SOLUTION KEY: ASPERITY SIZE OF LEAST ADHESION

Problem. A sphere of radius R is immersed in a liquid and rests on the top of one hemispherical asperity of radius r, which stands on a flat solid. Find the radius r that makes the van der Waals attraction least, and find that least force. Evaluate both for a model of a 200 nm alumina particle on a sputtered tantalum film in water.

PREMISES AND CONVENTIONS

P1. An attractive force counts as positive. F is the pull-off force along the surface normal, and the centre of the particle lies on the axis of the asperity.

P2. Two parallel half-spaces separated by a liquid gap h attract each other with the non-retarded van der Waals pressure P(h) = A/(6πh³). The Hamaker constant A > 0 belongs to the combination particle–liquid–solid. The asperity and the flat consist of the same solid, so one A serves for both.

P3. Contact is represented by a smallest gap D₀ between the particle and the top of the asperity. The bodies are rigid. Double-layer, hydration and capillary forces are left out of the model.

P4. The force is the sum of two contributions: particle with asperity, and particle with flat. Each is calculated with the Derjaguin construction, in which every surface element feels the pressure P at its local gap.

P5. The lengths are ordered as D₀ ≪ r ≪ R.

STEP 1. FORCE BETWEEN TWO CURVED SURFACES

Let two spheres of radii R and r have the smallest gap D, and let x be the distance from their common axis. The local gap is

h(x) = D + [R − √(R² − x²)] + [r − √(r² − x²)].

Expansion to second order in x gives

h = D + x²/(2ρ), with 1/ρ = 1/R + 1/r.

A ring of radius x and width dx has the area 2πx dx. Differentiating h gives x dx = ρ dh, so the force is

F = ∫ P(h) 2πx dx = 2πρ ∫ A/(6πh³) dh, with h running from D to ∞.

The integral of 1/h³ from D to ∞ is 1/(2D²). Therefore

F = Aρ/(6D²).   (1)

The upper limit ∞ is justified as follows. Gaps larger than some H contribute the fraction D²/H² of the integral. For D ≪ ρ one can choose H with D ≪ H ≪ ρ. This fraction is then small, while the gaps up to H lie at x² ≤ 2ρH. Since ρ is smaller than either radius, x²/r² and x²/R² are both at most 2H/ρ, which is small, and the parabolic form of h holds there.

STEP 2. THE TWO CONTRIBUTIONS

Particle and asperity. Here D = D₀ and ρ = rR/(R + r), so equation (1) gives

F₁ = A/(6D₀²) × rR/(R + r).

For r ≪ R the last factor becomes r, and

F₁ = Ar/(6D₀²).

Particle and flat. The top of a hemisphere of radius r lies at height r above the flat. The gap between particle and flat is therefore D₀ + r. A flat has infinite radius of curvature, so ρ = R, and equation (1) gives

F₂ = AR/[6(D₀ + r)²] = A/(6D₀²) × R/(1 + r/D₀)².

The sum is

F(r) = A/(6D₀²) × [r + R/(1 + r/D₀)²].   (2)

The first term grows with r, because a blunter asperity presents more area close to the particle. The second term falls with r, because a taller asperity holds the particle farther from the flat. The minimum balances these two changes.

STEP 3. THE MINIMUM

Differentiate the bracket in (2), called B(r):

dB/dr = 1 − (2R/D₀)/(1 + r/D₀)³.

Setting this to zero gives

(1 + r/D₀)³ = 2R/D₀.

Define u = (2R/D₀)^(1/3). The real solution is 1 + r/D₀ = u, hence

r* = D₀(u − 1) = (2RD₀²)^(1/3) − D₀.   (3)

This radius is positive because R > D₀ makes u > 1. The second derivative is

d²B/dr² = (6R/D₀²)/(1 + r/D₀)⁴ > 0.

It is positive for every r ≥ 0, so B is strictly convex there and r* is its one minimum.

STEP 4. THE LEAST FORCE

From u³ = 2R/D₀ follows R = D₀u³/2. At r = r* the two terms of the bracket are

asperity term: r* = D₀(u − 1),
flat term: R/u² = D₀u/2.

Their sum is D₀(3u/2 − 1). With D₀u = (2RD₀²)^(1/3) the least force is

F* = A/(6D₀²) × [(3/2)(2RD₀²)^(1/3) − D₀].   (4)

STEP 5. PROOF WITHOUT DIFFERENTIATION

Put v = 1 + r/D₀. The bracket in (2) becomes

B = D₀[v/2 + v/2 + R/(D₀v²)] − D₀.

The three terms in the square bracket are positive, and their product is R/(4D₀), which does not contain v. The inequality between arithmetic and geometric means then gives

B ≥ 3D₀[R/(4D₀)]^(1/3) − D₀ = (3/2)(2RD₀²)^(1/3) − D₀.

Equality requires v/2 = R/(D₀v²), that is v³ = 2R/D₀. This confirms both (3) and (4).

STEP 6. COMPARISON WITH A SMOOTH FLAT

Without an asperity the particle lies at the gap D₀ from the flat, and (1) gives F₀ = AR/(6D₀²). Dividing (4) by F₀ and using D₀/R = 2/u³ gives

F*/F₀ = (3u − 2)/u³.   (5)

The reduction follows from

1 − F*/F₀ = (u³ − 3u + 2)/u³ = (u − 1)²(u + 2)/u³,

which is positive for u > 1. The optimum asperity thus lowers the adhesion below that of the smooth flat.

STEP 7. CONSISTENCY WITH THE PREMISES

At the optimum the ratios assumed small in P5 are

D₀/r* = 1/(u − 1) and r*/R = 2(u − 1)/u³.

Both tend to zero as u grows, that is, as R/D₀ grows. The optimum therefore satisfies P5 when R/D₀ is large enough.

The replacement of rR/(R + r) by r can be tested by keeping the full factor. With s = r/D₀ and k = R/D₀, the derivative of the full bracket with respect to r is

k²/(k + s)² − 2k/(1 + s)³.

It vanishes when

k(1 + s)³ = 2(k + s)².   (6)

The quotient (1 + s)³/(k + s)² has the logarithmic derivative

3/(1 + s) − 2/(k + s) = (3k + s − 2)/[(1 + s)(k + s)],

which is positive for k > 1. The quotient rises from 1/k² at s = 0 without bound, while (6) requires it to equal 2/k. Equation (6) thus has one positive root. The derivative of the bracket changes from negative to positive there, so the root is a minimum.

At r = r* the second term of the derivative equals 1 and the first is smaller than 1. The derivative is negative, and the minimum of the full expression lies at a somewhat larger radius than r*. Its least force is below F*, because rR/(R + r) < r at every r > 0.

NUMERICAL ILLUSTRATION

The stated size is the particle diameter, so R = 100 nm. The tantalum film is modelled as a flat with one hemispherical tantalum asperity under the particle. Two parameters are assumed: the Hamaker constant A = 5 × 10⁻²⁰ J for alumina and tantalum across water, and the contact gap D₀ = 0.3 nm. The results are those of this model.

Optimum radius:

u = (2R/D₀)^(1/3) = 8.74
r* = D₀(u − 1) = 2.32 nm

Least force:

A/(6D₀²) = 0.0926 N/m
bracket in (4) = 3.63 nm
F* = 3.36 × 10⁻¹⁰ N

The asperity term supplies 63.9 percent of this force and the flat supplies 36.1 percent.

Smooth flat:

F₀ = AR/(6D₀²) = 9.26 × 10⁻⁹ N
F*/F₀ = 0.0363

Neighbouring asperity sizes, from equation (2):

r = r*/2: F = 4.98 × 10⁻¹⁰ N
r = r*: F = 3.36 × 10⁻¹⁰ N
r = 2r*: F = 4.64 × 10⁻¹⁰ N

Both the smaller and the larger asperity give a stronger attraction than r*.

How do the two contributions combine to give a least force? The force of equation (2) and its two terms, each divided by F₀, are plotted against r for R = 100 nm and D₀ = 0.3 nm. The sum falls steeply while the flat term dominates, reaches its minimum at r*, somewhat beyond the radius where the two terms are equal, and then rises more gently with the asperity term.

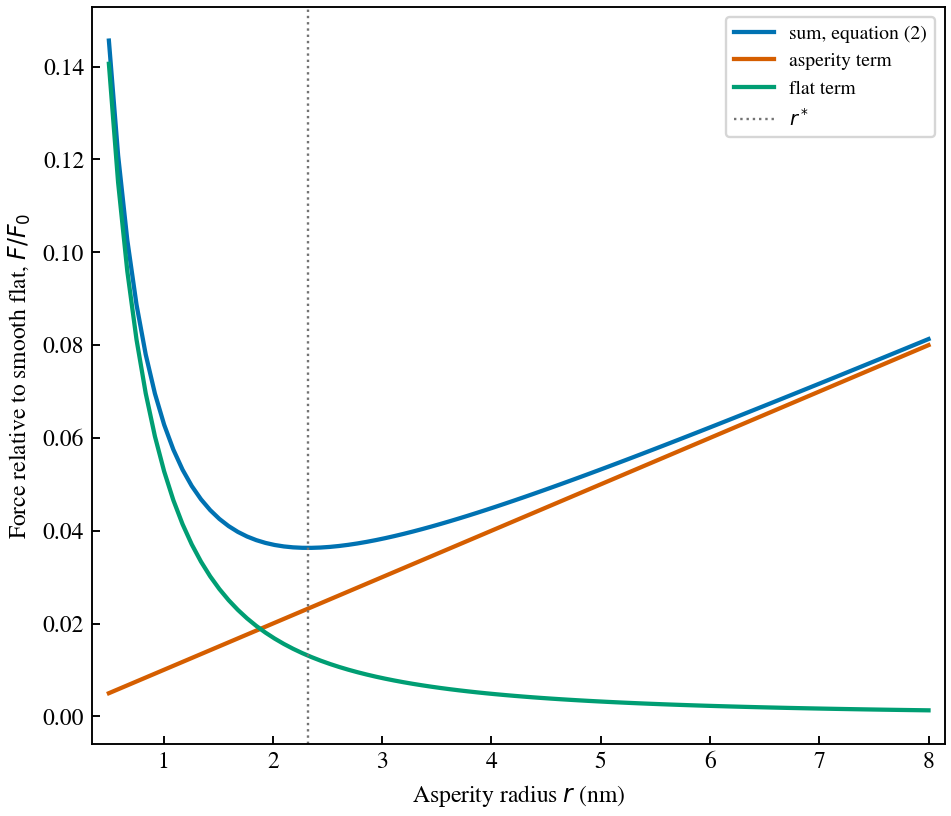

Ratios assumed small in P5:

D₀/r* = 0.129
r*/R = 0.0232

Full factor rR/(R + r) retained: equation (6) gives the optimum radius 2.36 nm and the least force 3.31 × 10⁻¹⁰ N. Relative to (3) and (4), the radius is larger by 1.8 percent and the force is smaller by 1.5 percent.

ANSWER

The attraction is least at r* = (2RD₀²)^(1/3) − D₀, where F* = A/(6D₀²) × [(3/2)(2RD₀²)^(1/3) − D₀]. For the model particle these are r* = 2.32 nm and F* = 3.36 × 10⁻¹⁰ N.